Stop-on-first-fail: the order of tests that minimises the mean test time

The claim. A part goes through n tests, one after the other, and leaves the tester at its first fail. Test i has fail probability p_i and mean duration t_i. If the tests are independent and every order is allowed, the mean test time per part is smallest when the tests run in decreasing order of p_i/t_i. The comments below take up the words of this claim in turn and together prove it.

Notation. q_i = 1 − p_i is the pass probability and r_i = p_i/t_i is the ratio to sort by. An order σ lists the tests as σ(1), σ(2), …, σ(n). T(σ) is the mean test time per part in that order, averaged over good and bad parts alike.

1. On "independent" and "every order is allowed"

Three premises stand behind these words.

(a) 0 ≤ p_i ≤ 1 and 0 < t_i < ∞, so that each r_i is defined.
(b) The outcome and duration of one test are jointly independent of the outcomes and durations of all the others. Within one test the two may be linked: a test may end sooner when the part fails it.
(c) The order changes neither the outcomes nor the durations. No test alters the part for a later one, and there is no changeover time that depends on which test came before.

A fixed handling time per part adds the same constant to T(σ) for every σ. It drops out of every comparison and is left out here.

2. On "mean test time": where the product comes from

Let τ_i be the duration that test i has if it is run, with mean t_i. Let X_k = 1 if the part reaches position k, and X_k = 0 if it does not. The time spent on the part is

τ_σ(1) X_1 + τ_σ(2) X_2 + … + τ_σ(n) X_n.

The part reaches position k when it has passed all tests at positions 1 to k − 1. So X_k depends on those earlier outcomes alone, and by (b) it is independent of τ_σ(k). The mean of the product is therefore the product of the means. Also by (b), the probability of reaching position k is

Q_k = q_σ(1) q_σ(2) … q_σ(k−1), with Q_1 = 1.

Adding the means gives

T(σ) = Q_1 t_σ(1) + Q_2 t_σ(2) + … + Q_n t_σ(n).   (A)

The test that catches the fail is itself paid for in full: the factor in front of t_σ(k) contains the pass probabilities of the earlier tests, but not that of test σ(k).

For three tests in the order 1, 2, 3 the same result follows from the possible stopping points. The part stops after test 1 with probability p_1, after test 2 with probability q_1 p_2, and after test 3 with probability q_1 q_2. With fixed durations,

T = p_1 t_1 + q_1 p_2 (t_1 + t_2) + q_1 q_2 (t_1 + t_2 + t_3).

Collecting t_1, t_2 and t_3 gives t_1 + q_1 t_2 + q_1 q_2 t_3, as (A) says.

3. On "fail probability": which fraction to count

p_i is the fail probability of test i on a part drawn at random, whether or not that part would fail elsewhere. A stop-on-first-fail record shows something else. The expected share of all parts rejected at position k is Q_k p_σ(k), because the part must first get there. Dividing this share by the share Q_k that reaches the test gives back p_σ(k), provided Q_k > 0. The count of fails must thus be divided by the number of parts that entered the test, not by the number of parts that entered the tester.

4. On swapping two neighbours

Let a and b be two tests that stand next to each other, and let Q be the probability of reaching the first of the two positions. Compare the order …, a, b, … with the order …, b, a, …, all else unchanged.

Tests before the pair keep their terms in (A), since nothing ahead of them has moved. Tests behind the pair keep theirs too, since their factors contain q_a q_b = q_b q_a. What remains is

T(…, b, a, …) − T(…, a, b, …)
= Q (t_b + q_b t_a) − Q (t_a + q_a t_b)
= Q [(1 − q_a) t_b − (1 − q_b) t_a]
= Q (p_a t_b − p_b t_a)
= Q t_a t_b (r_a − r_b).   (B)

Since Q ≥ 0 and t_a t_b > 0, putting the larger ratio first never raises the mean time. If Q > 0 and the ratios differ, it lowers it. The ratio appears because running a first offers the chance p_a of saving t_b, while running b first offers the chance p_b of saving t_a.

5. On the step from neighbours to the whole list

Equation (B) compares two orders that differ by one swap. To reach all orders, call a pair of tests inverted if the one that stands earlier has the strictly smaller ratio.

Suppose an order has an inverted pair. Then it also has an inverted pair of neighbours: if every test had a ratio at least as large as that of its right-hand neighbour, the ratios would never rise along the list and no pair could be inverted.

Swap such a pair of neighbours. By (B), T does not rise. The number of inverted pairs drops by one, because the swapped pair is now in order and every other pair keeps its relative position. The number of inverted pairs is a finite whole number, so after finitely many swaps it is zero. The list is then sorted by decreasing ratio, ties in some order. Hence from any σ one arrives at a sorted order s with T(s) ≤ T(σ).

6. On ties

Different starting orders may lead to different sorted orders, so it must be shown that these share one value of T. In a sorted order, tests of equal ratio stand together in a block. Two sorted orders differ in the arrangement within such blocks, and any arrangement of a block can be turned into any other by swaps of neighbours inside it. For each such swap r_a = r_b, and (B) gives zero change. All sorted orders therefore have the same mean time, and by comment 5 no order has a smaller one. This proves the claim.

If all tests have the same ratio r > 0, every order is sorted. Then t_i = p_i/r, and (A) becomes 1/r times the sum of the rejected shares Q_k p_σ(k). That sum is the probability of failing at all, so

T = (1 − q_1 q_2 … q_n)/r,

which shows no trace of the order.

7. On whether other orders can be equally good

If every p_i < 1, then Q > 0 at every position. An order with an inverted pair has an inverted pair of neighbours, and swapping these lowers T strictly. The minimising orders are then precisely the sorted ones.

If some test has p_i = 1, no part gets past it, and the tests behind it can stand in any order without changing T. Sorting still gives the minimum, but unsorted orders may share it.

8. On why the swap must be between neighbours

Let a block M of tests stand between a and b. Let q_M be the probability of passing the whole block and T_M the mean time spent in it once it is entered. Exchanging a and b across the block gives

T(…, b, M, a, …) − T(…, a, M, b, …)
= Q [t_b (1 − q_a q_M) − t_a (1 − q_b q_M) + (p_a − p_b) T_M].

The sign of this is not fixed by r_a − r_b. Take Q > 0, p_a < p_b, and t_a so short that r_a > r_b. At fixed q_M a sufficiently large T_M makes the bracket negative, and the exchange that puts the smaller ratio first then lowers the mean time. A proof that swaps arbitrary pairs by their ratios would fail here; the route through neighbours does not.

9. On rules that decide as they go

Could a rule that picks the next test from the results so far do better than a fixed list? Testing continues after a pass and ends after a fail. Whenever a next test has to be picked, the results so far are therefore all passes. The rule picks one definite test after each run of passes, which is a fixed list. If the rule draws its list by lot, independently of the part, its mean time is a weighted average of values T(σ), and this is not below the smallest of them.

10. On what independence does

For two tests, T = t_a + (1 − p_a) t_b holds even when the outcomes are linked, provided the durations are fixed. From three tests on, links matter. Let A, B and C have the same fixed duration t. Let A fail with probability p, where 0 < p < 1, let B fail exactly when A fails, and let C fail independently with probability c, where 0 < c < p. Sorting by ratio puts A and B ahead of C. But once A has passed, B cannot fail, and

T(A, B, C) − T(A, C, B) = (1 − p) c t > 0.

Exchanging the names A and B changes nothing, so the order B, A, C is beaten as well. Premise (b) cannot simply be dropped.

11. Illustration: three tests on a power MOSFET

Take a model test program with threshold test V, breakdown test B and on-resistance test R. The durations are set at 4 ms for V, 10 ms for B and 2 ms for R. The fail probabilities are assumed to be 0.12 for V, 0.2 for B and 0.03 for R, and premises (a) to (c) are assumed to hold. The ratios are

r_V = 30.0 per second
r_B = 20.0 per second
r_R = 15.0 per second

The rule gives the order V, B, R. Equation (A) gives for all six orders:

V, B, R: 14.208 ms
V, R, B: 14.296 ms
R, V, B: 14.416 ms
B, V, R: 14.608 ms
B, R, V: 14.704 ms
R, B, V: 14.804 ms

The sorted order has the smallest mean. Neither p nor t alone finds it: the largest fail probability first gives B, V, R, and the shortest test first gives R, V, B.

How often must the breakdown test fail parts to earn an earlier place in the list? The plot shows the mean times of the three orders with V ahead of R against p_B, with p_V = 0.12, p_R = 0.03 and the durations 4 ms for V, 10 ms for B and 2 ms for R held fixed. The lowest line passes from V, R, B to V, B, R at p_B = 0.15, where r_B = r_R, and to B, V, R at p_B = 0.30, where r_B = r_V.

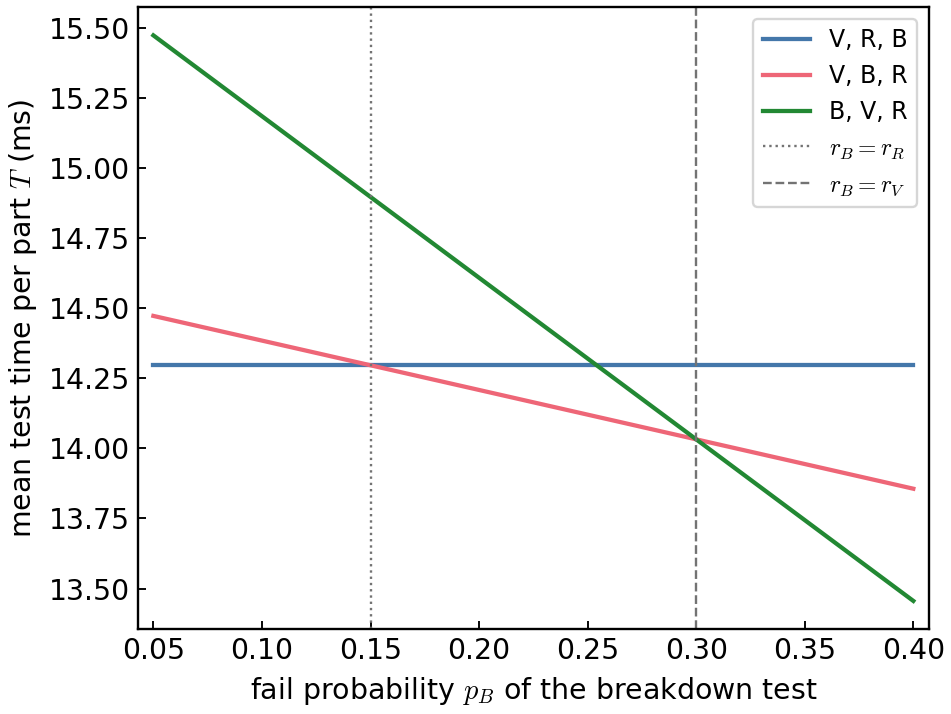

The swaps of comment 5 can be followed from the reversed order R, B, V. By (B), each lowers the mean time:

to B, R, V by p_B t_R − p_R t_B = 0.100 ms
to B, V, R by q_B (p_V t_R − p_R t_V) = 0.096 ms
to V, B, R by p_V t_B − p_B t_V = 0.400 ms

Together they save 0.596 ms per part, or 4.03 % of the mean time of the reversed order.